## Rigid walls in the constraint ladder: a tungsten fill in a narrow trench

### The ladder and the step that needs rigid walls

A metal fill has an isotropic misfit strain $e$ if, taken out of its cavity and left free of stress, it would be longer than the unstressed cavity by the fraction $e$ in every direction. We take $e$ to be uniform and small, and the metal to be homogeneous, isotropic and linearly elastic, with Young's modulus $E$, Poisson's ratio $0<\nu<1/2$ and shear modulus $\mu=E/[2(1+\nu)]$. Tension counts as positive. The $x$ axis runs across the trench, $y$ along its depth and $z$ along its length. Total strains are measured from the shape of the unstressed cavity, so that Hooke's law reads

$$\varepsilon_x=e+\frac{\sigma_x-\nu(\sigma_y+\sigma_z)}{E},\tag{1}$$

with two more equations obtained by cyclic exchange of the axes.

Call a direction *held* if the total strain along it vanishes, and *free* if the normal stress along it vanishes. Let $n$ directions be held and the others free. By symmetry the held directions carry a common stress $S_n$, and Eq. (1) for any one of them becomes $0=e+[1-(n-1)\nu]S_n/E$. The three cases form the constraint ladder:

$$S_1=-Ee,\qquad S_2=-\frac{Ee}{1-\nu},\qquad S_3=-\frac{Ee}{1-2\nu}.\tag{2}$$

The magnitude rises with each held direction, and a fill too small for its cavity ($e<0$) is in tension.

The assumption examined here is that whatever holds the metal is rigid. It enters at the step where the left side of Eq. (1) is set to zero. Adding the three equations without that step gives the mean stress

$$\bar\sigma=\frac{\sigma_x+\sigma_y+\sigma_z}{3}=S_3\left(1-\frac{\varepsilon_x+\varepsilon_y+\varepsilon_z}{3e}\right).\tag{3}$$

The strain that the walls permit must therefore be compared with the misfit itself, however small that is. Rigid walls bonded on all sides would put a fill of any shape on the third rung. To find the stress between walls that yield, we replace the conditions of zero strain by a relation between the motion of the walls and the load on them.

### How far the walls move

Model the fill as an infinitely long cylinder of elliptical cross-section, with width $2a$, depth $2b$ and aspect ratio $r=b/a\ge1$. It is buried in an unbounded, isotropic, linearly elastic surround with Young's modulus $E_s$, Poisson's ratio $0<\nu_s<1/2$ and shear modulus $\mu_s=E_s/[2(1+\nu_s)]$. Displacement and traction are continuous at the interface, and the surround is unstrained far away.

Since no strain varies along $z$, compatibility makes $\varepsilon_z$ a linear function of $x$ and $y$, common to both materials. It vanishes far away, so it vanishes everywhere. The length of the fill thus remains held however soft the surround is, and the problem is one of plane strain.

We try a uniform stress in the fill, with normal components $\sigma_x,\sigma_y,\sigma_z$ and no shear. If the surround, loaded by the resulting tractions, moves in a way that a uniform strain of the fill can match, all conditions are met, and by Kirchhoff's uniqueness theorem the trial field is the solution.

In the Kolosov–Muskhelishvili representation, a plane-strain field without body forces derives from two analytic functions $\varphi$ and $\psi$ of $Z=x+iy$. With a prime for $d/dZ$ and a bar for the complex conjugate, define

$$F=\varphi+Z\,\overline{\varphi'}+\overline{\psi}.\tag{4}$$

The change of $F$ along an arc fixes the force transmitted across that arc, so continuity of traction is continuity of $F$, up to a constant that we set to zero. The displacement of the surround is

$$2\mu_s(u_x+iu_y)=4(1-\nu_s)\,\varphi-F.\tag{5}$$

The uniform stress in the fill has $\varphi=(\sigma_x+\sigma_y)Z/4$ and $\psi=(\sigma_y-\sigma_x)Z/2$, which give $F=\sigma_y x+i\sigma_x y$. On the interface, $x=a\cos\theta$ and $y=b\sin\theta$, and this becomes

$$F=A\exp(-i\theta)+B\exp(i\theta),\qquad A=\frac{a\sigma_y-b\sigma_x}{2},\qquad B=\frac{a\sigma_y+b\sigma_x}{2}.$$

The map $Z=\tfrac12(a+b)(\zeta+m/\zeta)$, with $m=(a-b)/(a+b)$, takes the exterior of the unit circle onto the surround, and $\zeta=\exp(i\theta)$ onto the interface. Choose $\varphi=A/\zeta$ to supply the first term of $F$. The complex conjugate of Eq. (4), with $\bar\zeta=1/\zeta$ on the circle, then determines $\psi$:

$$\varphi=\frac{A}{\zeta},\qquad \psi=\frac{B}{\zeta}+\frac{A\,(1+m\zeta^2)}{\zeta\,(\zeta^2-m)}.\tag{6}$$

Because $|m|<1$, both functions are analytic outside the circle, and both vanish at infinity. They therefore describe the loaded surround. Inserting $\varphi$ and the boundary value of $F$ in Eq. (5) gives

$$2\mu_s u_x=[4(1-\nu_s)A-a\sigma_y]\cos\theta,\qquad 2\mu_s u_y=-[4(1-\nu_s)A+b\sigma_x]\sin\theta.$$

On the wall, $u_x$ is proportional to $x$ and $u_y$ to $y$, which is the displacement of a uniform strain. The trial field succeeds, provided the strains of the fill are $\varepsilon_x=u_x/x$ and $\varepsilon_y=u_y/y$:

$$\begin{aligned}2\mu_s\varepsilon_x&=-2(1-\nu_s)\,r\,\sigma_x+(1-2\nu_s)\,\sigma_y,\\ 2\mu_s\varepsilon_y&=(1-2\nu_s)\,\sigma_x-2(1-\nu_s)\,\sigma_y/r.\end{aligned}\tag{7}$$

These relations replace $\varepsilon_x=\varepsilon_y=0$. The direct compliance across the trench is proportional to $r$, and that along its depth to $1/r$. One and the same surround is thus softer across the width than along the depth by the factor $r^2$.

### The stress between yielding walls

With $\varepsilon_z=0$, Hooke's law gives the stress along the length as

$$\sigma_z=S_1+\nu(\sigma_x+\sigma_y).\tag{8}$$

Eliminating $\sigma_z$ from Eq. (1) leaves $2\mu\varepsilon_x=Ee+(1-\nu)\sigma_x-\nu\sigma_y$, and the same with $x$ and $y$ exchanged. Introduce the stiffness ratio $g$ and two multiples of it,

$$g=\frac{\mu}{\mu_s},\qquad \eta=2(1-\nu_s)\,g,\qquad \beta=(1-2\nu_s)\,g,$$

so that $\eta-\beta=g$ and $\eta^2-\beta^2=(3-4\nu_s)g^2$. Equating the strains of the fill to those of Eq. (7) yields

$$\begin{aligned}(1-\nu+\eta r)\,\sigma_x-(\nu+\beta)\,\sigma_y&=S_1,\\ -(\nu+\beta)\,\sigma_x+(1-\nu+\eta/r)\,\sigma_y&=S_1.\end{aligned}$$

The solution is

$$\sigma_x=S_1\frac{1+\beta+\eta/r}{D},\qquad \sigma_y=S_1\frac{1+\beta+\eta r}{D},\tag{9}$$

$$D=1-2\nu+(1-\nu)\,\eta\left(r+\frac1r\right)-2\nu\beta+\eta^2-\beta^2.$$

The determinant $D$ is positive, since $\eta>\beta>0$, $1-\nu>\nu$ and $r+1/r\ge2$. The stresses depend on the shape of the cross-section but not on its size.

Equations (8) and (9) contain the whole ladder. For $g\to0$ at fixed $r$, all three stresses tend to $S_3$. For $r\to\infty$ at fixed $g$, the stress $\sigma_x$ tends to zero while $\sigma_y$ and $\sigma_z$ tend to $S_2$. For $g\to\infty$ at fixed $r$, both transverse stresses vanish and $\sigma_z$ tends to $S_1$. The first two limits do not commute: stiffening the walls first gives the third rung, whereas narrowing the trench first gives the second. Each of these two rungs has its own first correction.

### First correction to the third rung

Both $\eta$ and $\beta$ are proportional to $g$. Expanding Eqs. (8) and (9) to first order in $g$ gives $\sigma_i=S_3[1-\delta_i+O(g^2)]$, with

$$\begin{aligned}\delta_x&=\frac{(1-\nu)\eta r+\nu\eta/r-\beta}{1-2\nu},\\ \delta_y&=\frac{\nu\eta r+(1-\nu)\eta/r-\beta}{1-2\nu},\\ \delta_z&=\nu\,(\delta_x+\delta_y).\end{aligned}\tag{10}$$

For $r\ge1$ the correction $\delta_x$ is positive, so yielding walls relieve the stress across the trench. The difference $\delta_x-\delta_y=\eta(r-1/r)$ shows that a noncircular fill ceases to be hydrostatically stressed at first order.

In a narrow trench the leading term of each $\delta_i$ is proportional to $\eta r/(1-2\nu)$. The third rung therefore requires $gr\ll1-2\nu$, which is stricter than the demand that the surround be stiffer than the metal. If $g\to0$ and $r\to\infty$ with $\lambda=\eta r$ fixed, Eq. (9) reduces to

$$\sigma_x=\frac{S_1}{1-2\nu+(1-\nu)\lambda},\qquad \sigma_y=(1+\lambda)\,\sigma_x.$$

As $\lambda$ grows from zero to infinity, the fill passes from the third rung to the second, even though the surround is by far the stiffer material throughout.

### First correction to the second rung

To expand in $1/r$ at arbitrary $g$, define

$$c_x=\frac{1+\beta}{\eta},\qquad c_y=\frac{\eta^2-(1+\beta)(\nu+\beta)}{(1-\nu)\,\eta},\qquad c_z=\nu\,(c_y-c_x).\tag{11}$$

With $k=c_x+c_y$ and $N=r^2+kr+1$, the determinant is $D=(1-\nu)\eta N/r$, and the full solution takes the form

$$\frac{\sigma_x}{S_2}=\frac{c_xr+1}{N},\qquad \frac{\sigma_y}{S_2}=1-\frac{c_yr+1}{N},\qquad \frac{\sigma_z}{S_2}=1-\frac{c_zr}{N}.\tag{12}$$

To first order in $1/r$,

$$\sigma_x\simeq S_2\,\frac{c_x}{r},\qquad \sigma_y\simeq S_2\left(1-\frac{c_y}{r}\right),\qquad \sigma_z\simeq S_2\left(1-\frac{c_z}{r}\right).\tag{13}$$

This is the first correction for a narrow fill. The side walls restore a stress across the trench, and the depth is no longer perfectly held. Using $\eta-\beta=g$, we can factor the third coefficient:

$$c_z=\frac{\nu\,(g-1)(1+\beta+\eta)}{(1-\nu)\,\eta}.$$

The stress along the length is thus smaller in magnitude than $S_2$ when the metal has the larger shear modulus, and larger when the surround has. If the two materials have identical elastic constants, then $c_x=c_y=1$, and Eq. (12) gives $\sigma_x=S_2/(1+r)$, $\sigma_y=S_2\,r/(1+r)$ and $\sigma_z=S_2$.

For a metal much stiffer than its surround, $c_x$ tends to a constant while $c_y$ grows in proportion to $g$:

$$c_x\to\frac{1-2\nu_s}{2(1-\nu_s)},\qquad \frac{c_y}{g}\to\frac{3-4\nu_s}{2(1-\nu)(1-\nu_s)}.$$

The second rung then requires $r\gg g$. A trench can be narrow in the geometrical sense, $r\gg1$, and still fail this condition.

The error of the first correction follows from Eq. (12). We write it both for the depth stress and for its reciprocal:

$$\frac{\sigma_y}{S_2}=1-\frac{c_y}{r}+\frac{(c_yk-1)\,r+c_y}{rN},\tag{14}$$

$$\frac{S_2}{\sigma_y}=1+\frac{c_y}{r}-\frac{c_xc_y-1}{r\,(r+c_x)}.\tag{15}$$

Let $g$ and $r$ grow together with $\Lambda=c_y/r$ fixed. The last term of Eq. (14) tends to $\Lambda^2/(1+\Lambda)$, whereas the last term of Eq. (15) tends to zero. For a stiff fill the first correction is therefore better applied to the reciprocal. Together with the leading term of the ratio $\sigma_x/\sigma_y$, this gives

$$\sigma_y\simeq\frac{S_2}{1+c_y/r},\qquad \sigma_x\simeq\frac{c_x}{r}\,\sigma_y,\tag{16}$$

with $\sigma_z$ from Eq. (8). We call this the compliance form, because it states that $-e/\sigma_y$ is the biaxial compliance $(1-\nu)/E$ of the metal plus a wall term $(1-\nu)c_y/(Er)$. It agrees with Eq. (13) to first order in $1/r$. As $\Lambda$ grows from zero to infinity, it carries the fill from the second rung to the first.

### Size of the correction in the trench

Represent the tungsten fill by a model metal with the assumed constants $E=400$ GPa and $\nu=0.3$, and the surround by a model dielectric with the assumed constants $E_s=70$ GPa and $\nu_s=0.2$. The misfit is assumed to be $e=-0.001$, so the fill is in tension. The cross-section is 20 nm wide and 400 nm deep. All the numbers below belong to this model. Its dimensionless parameters are $r=20$, $g=5.27$, $\eta=8.44$ and $\beta=3.16$, and its rungs are $S_1=400$ MPa, $S_2=571$ MPa and $S_3=1000$ MPa.

Consider first the third rung. Equation (10) gives $\delta_x=288$, a supposed correction far larger than the term it corrects. To bring $\delta_x$ down to 10% at the same $\nu_s$, the surround would need a Young's modulus 504 times that of the metal. Higher orders cannot repair the expansion. The determinant $D$ is a quadratic in $g$ whose zero nearest the origin lies at $g=-0.0181$, where neither numerator in Eq. (9) vanishes. The power series in $g$ therefore diverges for $g>0.0181$, and the model exceeds this bound by a factor of 291.

For the second rung, Eq. (11) gives $c_x=0.493$, $c_y=9.61$ and $c_z=2.74$. The zeros of $N$ show that the series in $1/r$ converges for $r>\tfrac12(k+\sqrt{k^2-4})=10.0$, a condition that the trench meets. The first correction lowers the depth stress by 48.1% and the stress along the length by 13.7%, and it adds a stress across the trench of 2.47% of $S_2$. The table compares the successive descriptions.

| Description | $\sigma_x$ (MPa) | $\sigma_y$ (MPa) | $\sigma_z$ (MPa) |
|---|---|---|---|
| Third rung | 1000 | 1000 | 1000 |
| Second rung | 0 | 571 | 571 |
| First order, Eq. (13) | 14.1 | 297 | 493 |
| Compliance form, Eq. (16) | 9.52 | 386 | 519 |
| Full solution, Eq. (12) | 10.3 | 388 | 520 |

The full solution puts the depth stress 32.0% below the second rung, and even below $S_1$. The linear form overstates this drop, its remainder in Eq. (14) being 0.160. The term subtracted in Eq. (15) is 0.00914, and the compliance form reproduces $\sigma_y$ to 0.62%.

The linear and compliance forms of the depth stress are compared with the full solution in the figure, as functions of the aspect ratio at fixed $g=5.27$, $\nu=0.3$ and $\nu_s=0.2$. All three approach $S_2$ as the trench narrows. Toward smaller $r$ the linear form falls far below the full solution, whereas the compliance form stays close to it over the whole range shown, including the model trench at $r=20$, where $\sigma_y$ has already dropped below $S_1$.

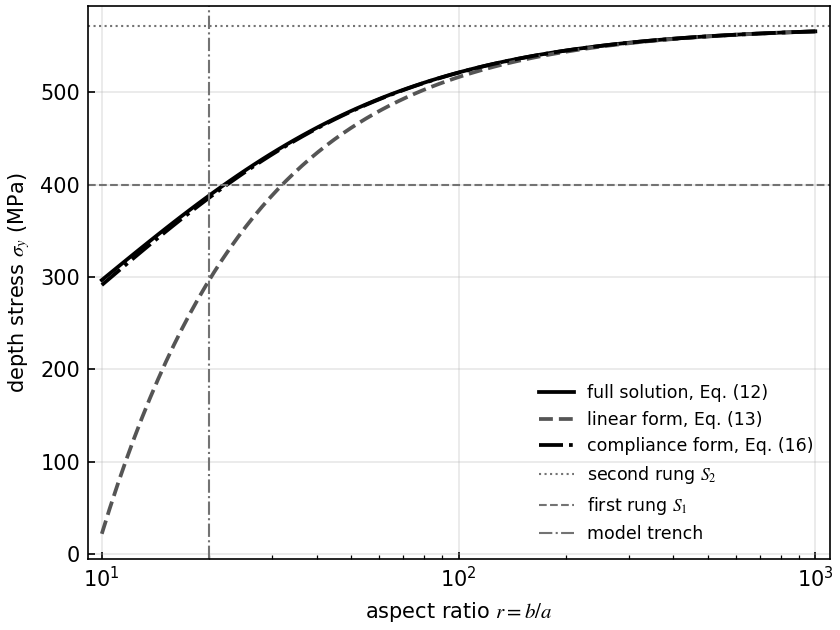

The wall strains show how the three directions are held. Equation (7) gives $\varepsilon_x/e=1.66$ and $\varepsilon_y/e=0.427$, while $\varepsilon_z=0$. Across the trench the fill contracts by more than it would if it were free, because the Poisson contraction from the other two stresses adds to the misfit. Along the depth it contracts by part of its free amount. The width decreases by 0.0331 nm and the depth by 0.171 nm.

By Eq. (3), these displacements reduce the mean stress from $S_3$ to 306 MPa. They also create a deviatoric stress. The von Mises stress, defined by $\sigma_{\rm vM}^2=\tfrac12[(\sigma_x-\sigma_y)^2+(\sigma_y-\sigma_z)^2+(\sigma_z-\sigma_x)^2]$, is zero on the third rung but 458 MPa in the full solution. Treating all walls as rigid thus overstates the mean tension by a factor of 3.27 and misses a von Mises stress larger than the mean tension itself.

### Dependence on shape and wall stiffness

With the same assumed constants, Eq. (12) gives the following stresses at other aspect ratios.

| $r$ | $\sigma_x$ (MPa) | $\sigma_y$ (MPa) | $\sigma_z$ (MPa) |
|---|---|---|---|
| 1 | 70.5 | 70.5 | 442 |
| 5 | 25.9 | 205 | 469 |
| 10 | 16.8 | 297 | 494 |
| 100 | 2.61 | 521 | 557 |

The circular fill, for which Eq. (9) reduces to $\sigma_x=\sigma_y=S_1/(1-2\nu+g)$, lies nearer to the first rung than to the second. Narrowing the trench moves the fill toward the second rung, but since $c_y$ and $c_z$ are positive, Eq. (12) keeps $\sigma_y$ and $\sigma_z$ below $S_2$ at every finite aspect ratio. The depth stress comes within 10% of $S_2$ at $r=86.1$, which for the given width means a depth of 1723 nm.

For a stiffer surround, with an assumed $E_s=200$ GPa and all else unchanged, $g$ falls to 1.85. At $r=20$ the first correction to the depth stress is then 13.9%, against a drop of 12.0% in the full solution. For a long, bonded, elastic fill of elliptical section that is much stiffer than its unbounded surround, the length is held and the width of a narrow trench is nearly free, while the single number $c_y/r$ decides how firmly the depth is held.